# How the ammonia residue in a cryopump responds to the regeneration recipe

## The question

A cryopump on a nitride reactor has been valved off and warmed to 300 K, and its sorbent is loaded with ammonia. My base recipe is 10 cycles. In each one I backfill with nitrogen, wait until the ammonia has equilibrated between sorbent and gas, and then quickly rough the gas to a fraction 0.1 of its density.

I change one item at a time and ask whether the remaining fraction of the ammonia rises or falls, and by what factor:

1. Twice the ammonia at the start.
2. Roughing to $r^2$ instead of $r$.
3. Twice as many cycles.
4. Regeneration at 330 K.
5. Twice the free volume.
6. Roughing so slow that the sorbent keeps up with the gas.

## Premises and the result I use

The free volume is $V$. At ammonia gas density $n$ the sorbent holds the amount $Kn$ in equilibrium, so $K$ has the unit of a volume. I take the following as premises:

- The sorbent is linear: $K$ does not depend on $n$.
- The temperature is uniform and constant during the cycles.
- Nitrogen neither adsorbs nor changes $K$, and backfilling removes no ammonia.
- The gas is well mixed, and roughing withdraws both species at their current densities.
- In quick roughing no ammonia leaves the sorbent until the valve is closed again.

At equilibrium the inventory is $(K+V)n$. Quick roughing leaves $Kn$ on the sorbent and $rVn$ in the gas. One cycle therefore multiplies the inventory by

$$f=\frac{K+rV}{K+V}.$$

The next wait redistributes the ammonia but conserves its amount, so the next cycle starts from equilibrium at density $fn$. The same factor applies again, and after $N$ cycles the remaining fraction is

$$F=\left(\frac{K+rV}{K+V}\right)^{N}.$$

With the sorbed share $s=K/(K+V)$ the cycle factor reads $f=s+(1-s)r$.

I also need a measure of pumping effort. Let $Q$ be the gas volume withdrawn, counted at the current density in the pump. For a gas that is not replenished, $V\,dn=-n\,dQ$, so roughing to the fraction $r$ takes

$$Q=V\ln\frac1r$$

per cycle. I call $Q$ the swept volume.

## The base case

The free volume is 0.01 m³. For the sorbent I use an assumed $K$ of 0.03 m³ at 300 K, so the numbers below belong to this model pump. The sorbed share at equilibrium is $s=$ 0.750, the cycle factor is $f=$ 0.775, and 10 cycles leave the fraction 0.0782.

## Change 1: twice the ammonia

**Reasoning.** Neither $K$, $V$, $r$ nor $N$ depends on the inventory. The remaining fraction stays the same, and the remaining amount doubles. To get back to the old amount I need $j$ extra cycles with $2f^{\,j}\le 1$.

**Calculation.** The condition gives $j\ge \ln 2/\ln(1/f)=$ 2.72. Since cycles come in whole numbers, 3 extra cycles suffice.

## Change 2: deeper roughing

**Reasoning.** The residue must fall, because less gas is left behind in each cycle. The gain has a floor, however. Quick roughing reaches the gas share $1-s$ and leaves the sorbed share $s$ untouched. Even $r=0$ would leave $s^N$, so no deeper roughing can multiply the base residue by less than $(s/f)^N=$ 0.720.

**Calculation.** With $r^2$ in place of $r$ the cycle factor is

$$f_2=s+(1-s)r^2,$$

which is 0.752. The remaining fraction becomes 0.0582, or 0.745 times the base value. This lies above the floor, as it must. The swept volume has doubled, since $\ln(1/r^2)=2\ln(1/r)$.

## Change 3: twice as many cycles

**Reasoning.** The residue falls, and since $F=f^N$, doubling $N$ squares it. The factor of improvement is the base residue itself.

**Calculation.** The remaining fraction is 0.00611, which is 0.0782 times the base value.

This change also doubles the total swept volume, so I can compare it with deeper roughing at equal pumping effort. Two ordinary cycles take the place of one deep cycle, and

$$f_2-f^2=s(1-s)(1-r)^2>0$$

for $0<s<1$ and $0\le r<1$. Two cycles to $r$ thus leave less than one cycle to $r^2$. The difference comes from the wait between the two roughings, in which the sorbent refills the gas with ammonia that the pump can then take.

## Change 4: a warmer pump

**Reasoning.** Let $\varepsilon>0$ be the energy needed to move a molecule from the sorbent into the gas at fixed volume, taken as independent of temperature. Van 't Hoff's relation for the density-based constant $K$ is

$$\frac{d\ln K}{dT}=-\frac{\varepsilon}{k_BT^2}.$$

Warming lowers $K$, shifts ammonia into the gas and lowers the residue. To estimate the size I differentiate $\ln F$:

$$p=\frac{\partial\ln F}{\partial\ln K}=\frac{N(1-r)KV}{(K+V)(K+rV)}.$$

In the base case $p=$ 2.18. Near that point the residue follows $K^{p}$.

I can also tell on which side this estimate errs. Written as

$$p=\frac{N(1-r)V}{K+(1+r)V+rV^2/K},$$

the exponent is largest where the denominator is smallest, at $K=V\sqrt r$. As long as $K$ falls from its base value towards $V\sqrt r$ without passing it, $p$ grows on the way. The true residue is then smaller than the estimate with constant $p$.

**Calculation.** Integrating from $T$ to $T'$ gives

$$K'=K\exp\!\left[\frac{\varepsilon}{k_B}\left(\frac1{T'}-\frac1T\right)\right].$$

For an assumed $\varepsilon$ of 300 meV and $T'=$ 330 K, $K$ drops to 0.0104 m³. That is still above $V\sqrt r=$ 0.00316 m³, so the bound applies. The constant-exponent estimate multiplies the residue by 0.101. The full formula gives a remaining fraction of 0.00302, which is 0.0387 times the base value and indeed below the estimate. The swept volume is unchanged.

## Change 5: twice the free volume

I open a side vessel of volume $V$ to the pump before the first wait and leave it open. It is empty of ammonia at first, has the same temperature and takes up nothing on its walls. The inventory is therefore unchanged. I still rough to the same $r$.

**Reasoning.** More ammonia now sits in the gas when roughing begins, so the residue falls. The cycle factor depends on $K$ and $V$ through $K/V$ alone. Doubling $V$ therefore acts on $F$ exactly as halving $K$ does, and I can reuse the exponent: the estimate is $(1/2)^p=$ 0.221. Half of $K$ still exceeds $V\sqrt r$, so the true factor must again be smaller.

**Calculation.** With $K/2$ in place of $K$ the cycle factor is

$$f_5=\frac{K/2+rV}{K/2+V},$$

or 0.640. The remaining fraction is 0.0115, which is 0.147 times the base value.

The swept volume per cycle is proportional to the free volume, so it is now twice the base value. Compared with doubling the cycles,

$$f_5-f^2=\frac{V^2(1-r)\,[K(1+r)/2+rV]}{(K/2+V)(K+V)^2}>0.$$

At equal swept volume, doubling the number of cycles leaves less ammonia than doubling the volume.

## Change 6: slow roughing

I keep $N$ and the swept volume $Q=V\ln(1/r)$ per cycle, but withdraw the gas so slowly that the sorbent stays in equilibrium with it.

**Reasoning.** The sorbent now delivers ammonia while the pump is drawing, so a cycle that starts from the same inventory carries away more of it than in quick roughing. The residue falls. The nitrogen still drops to the fraction $r$, but the ammonia density does not, because it is being replenished. I must not simply put $r^N$ for the residue.

**Calculation.** The whole inventory $(K+V)n$ now feeds the withdrawn gas:

$$(K+V)\,dn=-n\,dQ.$$

Integrating over $Q=V\ln(1/r)$ gives the cycle factor

$$f_6=e^{-Q/(K+V)}=r^{V/(K+V)}=r^{\,1-s}.$$

The inequality of weighted arithmetic and geometric means confirms the sign:

$$s\cdot1+(1-s)\,r> 1^{s}\,r^{\,1-s}\qquad(0<s<1,\;0<r<1).$$

In numbers, $f_6=$ 0.562, against 0.775 for quick roughing. The remaining fraction is 0.00316, which is 0.0405 times the base value. In this model it is also below the result of doubling the quick cycles, although the swept volume is half as large.

Slow roughing is the limit of many small quick ones. If I divide one roughing into $m$ steps, each to $r^{1/m}$ and each preceded by a wait, the swept volume stays the same and

$$\lim_{m\to\infty}\left[s+(1-s)r^{1/m}\right]^m=r^{\,1-s}.$$

## Summary of the responses

Swept volume and residue are given relative to the base case in the second and fourth columns.

| Change | Swept volume | Remaining fraction | Residue factor |
|---|---:|---:|---:|
| Base recipe | 1 | 0.0782 | 1 |
| 1. Twice the ammonia, same $N$ | 1 | 0.0782 | 1 (the amount doubles) |
| 2. Rough to $r^2$ | 2 | 0.0582 | 0.745 |
| 3. Twice the cycles | 2 | 0.00611 | 0.0782 |
| 4. Warmer pump | 1 | 0.00302 | 0.0387 |
| 5. Twice the free volume | 2 | 0.0115 | 0.147 |
| 6. Slow roughing | 1 | 0.00316 | 0.0405 |

Among the three changes that double the swept volume, deeper roughing gains least in this model and extra cycles gain most. Deeper roughing works on gas that is already nearly removed, while the other two bring more ammonia into the gas before the pump draws on it. Warming and slow roughing do the same without any extra swept volume.

The curve for deeper roughing levels off at the floor $s^N$, while the curves for a larger free volume and for more cycles keep falling, the latter fastest. Plotted is the remaining fraction after quick roughing against the total swept volume, when only $r$, only $V$ or only $N$ is changed from the base values $r=$ 0.1, $V=$ 0.01 m³ and $N=$ 10, with $K$ fixed at 0.03 m³. The line for more cycles connects the values at whole $N$.

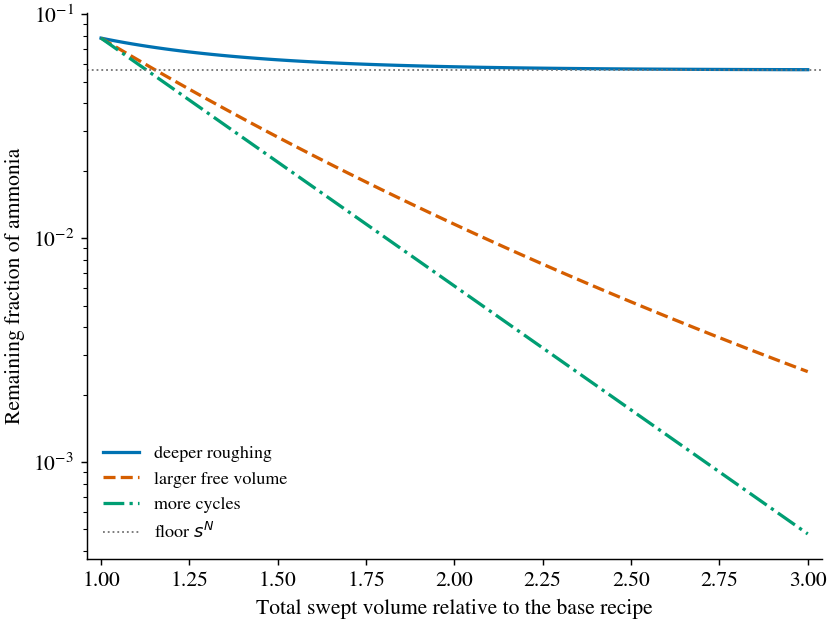

